Volume window of a solder cap pinned at the edge of a pad

PROBLEM

A copper pillar of diameter d = 25 µm is embedded in oxide. Its flat top, the pad, has radius a = d/2 = 12.5 µm and is flush with the oxide, which acts as a non-wetting solder mask. A cylinder of Sn-Ag solder, of radius a and thickness t, is deposited on the pad and melted. The acceleration of gravity is g = 9.81 m/s².

The melt and the two surfaces form a model system. The following parameters are assumed, and all numerical results belong to this model:

• surface tension of the melt: γ = 0.5 N/m
• density of the melt: ρ = 7000 kg/m³
• ratio of melt volume to deposited volume: k = 1.03
• receding contact angle on the pad: θ_rec = 20°
• advancing contact angle on the oxide: θ_adv = 130°

(a) Find the shape of the melt and its volume as a function of contact radius and contact angle.
(b) Derive the range of angles for which the contact line stays at the pad edge.
(c) Find the corresponding windows of volume and of deposit thickness, and their sensitivity to the two limiting angles.
(d) For t = 15 µm, find the angle, height, width and excess pressure of the cap. Compare hydrostatic and capillary pressure over the whole window.
(e) Find the contact radius for t = 0.5 µm and for t = 40 µm.
(f) Find the upper volume limit if the oxide slopes down from the pad edge at β = 15° below the pad plane. Treat also a free-standing pillar with a vertical, oxide-covered wall.

PREMISES AND CONVENTIONS

P1. The melt is incompressible and at rest. Its surface tension and the pressure of the surrounding gas are uniform.

P2. The drop and every displacement of its contact line are symmetric about the pillar axis.

P3. Pad and oxide are rigid, with the stated dimensions at the temperature of the melt. No solder is lost by reaction or evaporation.

P4. Gravity is left out of the shape. Part (d) computes the pressure term that this omits.

P5. Wetting unit area of oxide supplies the work γ cos θ_adv. Uncovering unit area of pad costs the work γ cos θ_rec. These amounts include any loss at the contact line and define the two angles. The line moves when the net work available from a small step is positive.

P6. The melt starts as a drop covering the pad, with its contact line at the edge. Any later motion of the line is quasi-static.

The angle θ is measured through the liquid, from the pad plane to the tangent of the free surface at the contact line, with 0 < θ < π. Angles in formulas are in radians. The contact radius is b, so a line at the pad edge has b = a. The height of the apex above the plane of the contact line is h.

SOLUTION

(a) Shape and volume

By P1 and P4 the excess pressure Δp of the melt over the gas is uniform. Let s be the arc length along a meridian from the apex, r the distance from the axis, and ψ the angle of the tangent below the horizontal, so that dr/ds = cos ψ. The principal curvatures are dψ/ds and (sin ψ)/r. The Young–Laplace law reads

dψ/ds + (sin ψ)/r = Δp/γ.

Multiply by r cos ψ = r dr/ds:

d(r sin ψ)/ds = (Δp/γ) r dr/ds.

Integrate from the apex, where r = 0. This gives (sin ψ)/r = Δp/(2γ), and the Young–Laplace law then gives the same value for dψ/ds. Both curvatures are equal and constant, so the surface is a spherical cap of radius R, with

Δp = 2γ/R.  (1)

At the contact line ψ = θ. Hence

b = R sin θ,  h = R(1 − cos θ),  h/b = tan(θ/2),  2Rh = b² + h².  (2)

At depth z below the apex, the cross-section is a disc with r² = 2Rz − z². Sum the discs from z = 0 to h and eliminate R with (2):

V = ∫ π(2Rz − z²) dz = πh²(R − h/3) = (πh/6)(3b² + h²).  (3)

Substituting h = R(1 − cos θ) and R = b/sin θ into πh²(R − h/3) gives

V = (πb³/3)(1 − cos θ)²(2 + cos θ)/sin³θ.  (4)

With u = tan(θ/2) = h/b, the last form of (3) becomes

V = (πb³/6) u(3 + u²).  (5)

At fixed b, dV/du = (πb³/2)(1 + u²). Also du/dθ = (1 + u²)/2 and 1 + u² = 2/(1 + cos θ). Therefore

dV/dθ = πb³/(1 + cos θ)² > 0.  (6)

By (5), V runs from 0 to infinity as θ runs from 0 to π, and by (6) it rises monotonically. At a given contact radius each volume thus has one angle, and an interval of angles maps onto an interval of volumes.

(b) Pinning condition

The free surface has area A = 2πRh = π(b² + h²). Differentiate A and (3), using b² + h² = 2Rh:

dA = 2πb db + 2πh dh,
dV = πbh db + πRh dh.

Eliminate dh and use 1 − h/R = cos θ:

dA = 2πb cos θ db + (2/R) dV.  (7)

Now displace the line from b = a by a small distance δℓ > 0 at fixed volume, so that dV = 0. The net work available, δW, is the work supplied at the solid minus the increase γ dA of the free-surface energy.

Outward step, db = +δℓ. A ring of oxide of area 2πa δℓ is wetted:

δW = 2πa δℓ f_out,  f_out = γ(cos θ_adv − cos θ).  (8)

Inward step, db = −δℓ. A ring of pad of the same area is uncovered:

δW = 2πa δℓ f_in,  f_in = γ(cos θ − cos θ_rec).  (9)

The quantities f_out and f_in are driving forces per unit length of line. The cosine decreases on 0 < θ < π. So f_out is negative for θ < θ_adv, and f_in is negative for θ > θ_rec. Both steps are resisted when

θ_rec < θ < θ_adv.  (10)

At either end of this interval one force vanishes and the line is at the threshold of motion. The two limits belong to different surfaces, because an inward step uncovers pad and an outward step wets oxide. Within (10), a change of volume changes θ and leaves b = a.

(c) Volume and thickness windows

Put b = a in (4) and use the monotonic rise (6). Condition (10) becomes V_min < V < V_max, with

V_min = (πa³/3)(1 − cos θ_rec)²(2 + cos θ_rec)/sin³θ_rec,
V_max = (πa³/3)(1 − cos θ_adv)²(2 + cos θ_adv)/sin³θ_adv.  (11)

Evaluate in the equivalent form (5), with πa³/6 = 1023 µm³.

Receding limit: u = 0.1763 and u(3 + u²) = 0.5345, so

V_min = 1023 µm³ × 0.5345 = 547 µm³.

Advancing limit: u = 2.145 and u(3 + u²) = 16.30, so

V_max = 1023 µm³ × 16.30 = 1.67 × 10⁴ µm³.

The ratio V_max/V_min = 30.5 is fixed by the two angles. It is independent of a, and γ does not appear in (11).

A deposit of thickness t gives the melt volume V = kπa²t, where πa² = 490.9 µm². Equating this to (5) at b = a gives

t = a u(3 + u²)/(6k).  (12)

With a/(6k) = 2.023 µm, the limits are

t_min = 2.023 µm × 0.5345 = 1.08 µm,
t_max = 2.023 µm × 16.30 = 33.0 µm.

The volume limits scale as a³ and the thickness limits as a.

For the sensitivity, divide (6) by (4) and use (1 − cos θ)(1 + cos θ) = sin²θ:

d(ln V)/dθ = 3/[sin θ (2 + cos θ)].  (13)

Multiplied by the size of one degree in radians, this gives a relative rate of 5.21 % per degree for V_min and 5.04 % per degree for V_max. Since t is proportional to V, the same rates hold for t_min and t_max.

(d) The cap for t = 15 µm

The melt volume is

V = 1.03 × 490.9 µm² × 15 µm = 7580 µm³.

It lies between V_min and V_max, so the line is pinned. To find θ, define w = 3(kt/a). Equation (12) becomes the cubic

u³ + 3u = 2w.

Set u = 2 sinh x. The identity sinh 3x = 4 sinh³x + 3 sinh x reduces the cubic to sinh 3x = w. Its left side rises monotonically in u, so it has one real root:

u = 2 sinh[(1/3) arsinh w].  (14)

Here w = 3.708 and u = 1.452. From (1) and (2):

θ = 2 arctan u = 110.9°,
h = au = 18.1 µm,
R = a/sin θ = 13.4 µm,
Δp = 2 × 0.5 N/m ÷ (1.34 × 10⁻⁵ m) = 74.7 kPa.

Since θ > π/2, the equator of the sphere lies above the pad. The greatest width of the cap is 2R = 26.8 µm. The melt overhangs the oxide by R − a = 0.88 µm without wetting it.

Equations (8) and (9) give f_out = −0.143 N/m and f_in = −0.648 N/m. Both are negative, as pinning requires.

On a smaller pad the same thickness gives a larger w and hence a larger angle. Because t_max is proportional to the diameter, this deposit reaches the advancing limit at the diameter

d × t/t_max = 25 µm × 15 µm ÷ 33.0 µm = 11.4 µm.

Across the window of the original pad, Δp = 2γ sin θ/a. It peaks at the hemisphere, θ = π/2, while the height a tan(θ/2) rises throughout:

• receding limit: t = 1.08 µm, h = 2.20 µm, Δp = 27.4 kPa
• hemisphere: t = 8.09 µm, h = 12.5 µm, Δp = 80 kPa
• advancing limit: t = 33.0 µm, h = 26.8 µm, Δp = 61.3 kPa

Gravity would add a pressure difference ρgh between apex and base. From (2), hR = a²/(1 + cos θ) for a pinned cap. The ratio of this difference to the capillary pressure is

ε = ρgh/Δp = ρghR/(2γ) = ρga²/[2γ(1 + cos θ)].  (15)

The dimensionless group in (15) is the Bond number,

ρga²/γ = 7000 kg/m³ × 9.81 m/s² × (1.25 × 10⁻⁵ m)² ÷ (0.5 N/m) = 2.15 × 10⁻⁵.

The ratio ε rises with θ, so its largest value in the window is at θ_adv, where ε = 3.00 × 10⁻⁵. This bounds the pressure term omitted under P4, relative to Δp, for every cap in the window.

(e) Outside the window

By (4), V is b³ times a rising function of θ. At fixed V, a shrinking contact radius therefore raises θ, and a growing one lowers it. Equation (9), with b in place of a, holds for a line anywhere on the pad. Equation (8) holds likewise for a line anywhere on the oxide.

Too little solder. For t = 0.5 µm, V = 253 µm³ is below V_min. At b = a, equation (14) gives θ = 9.4°, which is below θ_rec, so f_in > 0. The line retreats until θ has risen to θ_rec. The final cap has the same shape as the cap of volume V_min, and lengths scale as the cube root of volume:

b = a(V/V_min)^(1/3) = 9.67 µm.

The melt then covers a fraction (b/a)² = 59.8 % of the pad.

Too much solder. For t = 40 µm, V = 2.02 × 10⁴ µm³ is above V_max. At b = a, equation (14) gives θ = 133.7°, which is above θ_adv, so f_out > 0. The line advances until θ has fallen to θ_adv:

b = a(V/V_max)^(1/3) = 13.3 µm.

The melt then wets a ring of oxide of width b − a = 0.83 µm.

A plateau at b = a marks the pinning window when the final contact radius b and height h are plotted against the deposit thickness t, for a = 12.5 µm, k = 1.03, θ_rec = 20° and θ_adv = 130°. Between t_min = 1.08 µm and t_max = 33.0 µm, added solder leaves the line in place and raises h from 2.20 µm to 26.8 µm. Outside the window the angle stays at θ_rec or θ_adv, so the cap keeps its shape and both lengths scale as the cube root of t.

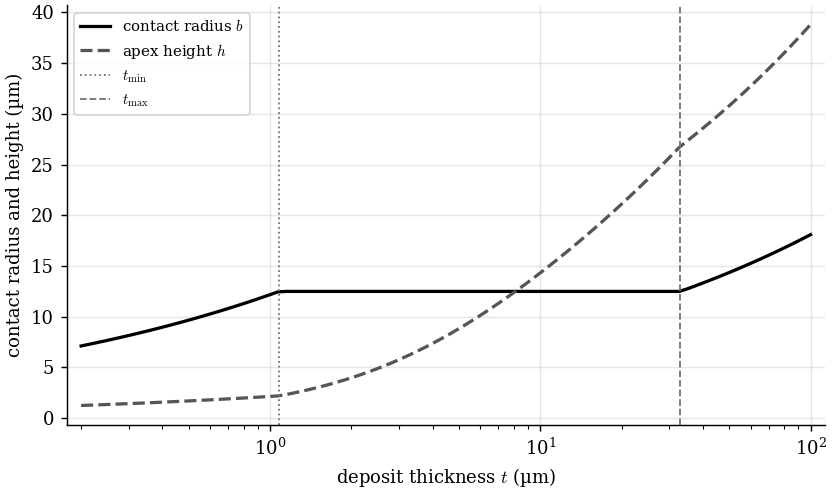

(f) Sloping surround

Let the oxide be a cone that falls away from the pad edge at the angle β. Keep θ measured from the pad plane, and take θ > β, so that the free surface clears the edge after an outward step.

A step δℓ down the slope increases the contact radius by db = δℓ cos β. It also lowers the plane of the contact line by δℓ sin β. The spherical cap standing on this lower plane now encloses a slice of solid, of volume πa² δℓ sin β to first order in δℓ. At fixed liquid volume, the geometric volume of the cap must grow by that amount. Insert both changes into (7), with 2/R = 2 sin θ/a:

dA = 2πa δℓ (cos θ cos β + sin θ sin β) = 2πa δℓ cos(θ − β).

The newly wetted area is still 2πa δℓ. Equation (8) is thus replaced by

f_out = γ[cos θ_adv − cos(θ − β)].  (16)

An inward step uncovers flat pad as before, so (9) is unchanged. For β < θ_rec and θ_adv + β < π, both of which hold for the given slope, the pinning condition is

θ_rec < θ < θ_adv + β.  (17)

With β = 15° the upper angle is 145°. Equations (4) and (12) give

V_max = 4.24 × 10⁴ µm³,  t_max = 83.8 µm.

These are 2.54 times the values for flush oxide. The lower limits are unchanged.

For a vertical wall, β = π/2, equation (16) becomes

f_out = γ(cos θ_adv − sin θ).

The assumed oxide has cos θ_adv < 0, so f_out is negative for every θ between π/2 and π. Under P1–P6, descent of the contact line along this wall sets no upper volume limit. By (15), however, ε grows without bound as θ approaches π, so the omission of gravity in P4 does not extend to arbitrarily large volumes.

RESULT

For the model cap on a flush pad of diameter 25 µm, the contact line stays at the pad edge for

20° < θ < 130°,
547 µm³ < V < 1.67 × 10⁴ µm³,
1.08 µm < t < 33.0 µm.

The deposit of thickness 15 µm lies inside this window. It forms a cap of height 18.1 µm with an edge angle of 110.9°.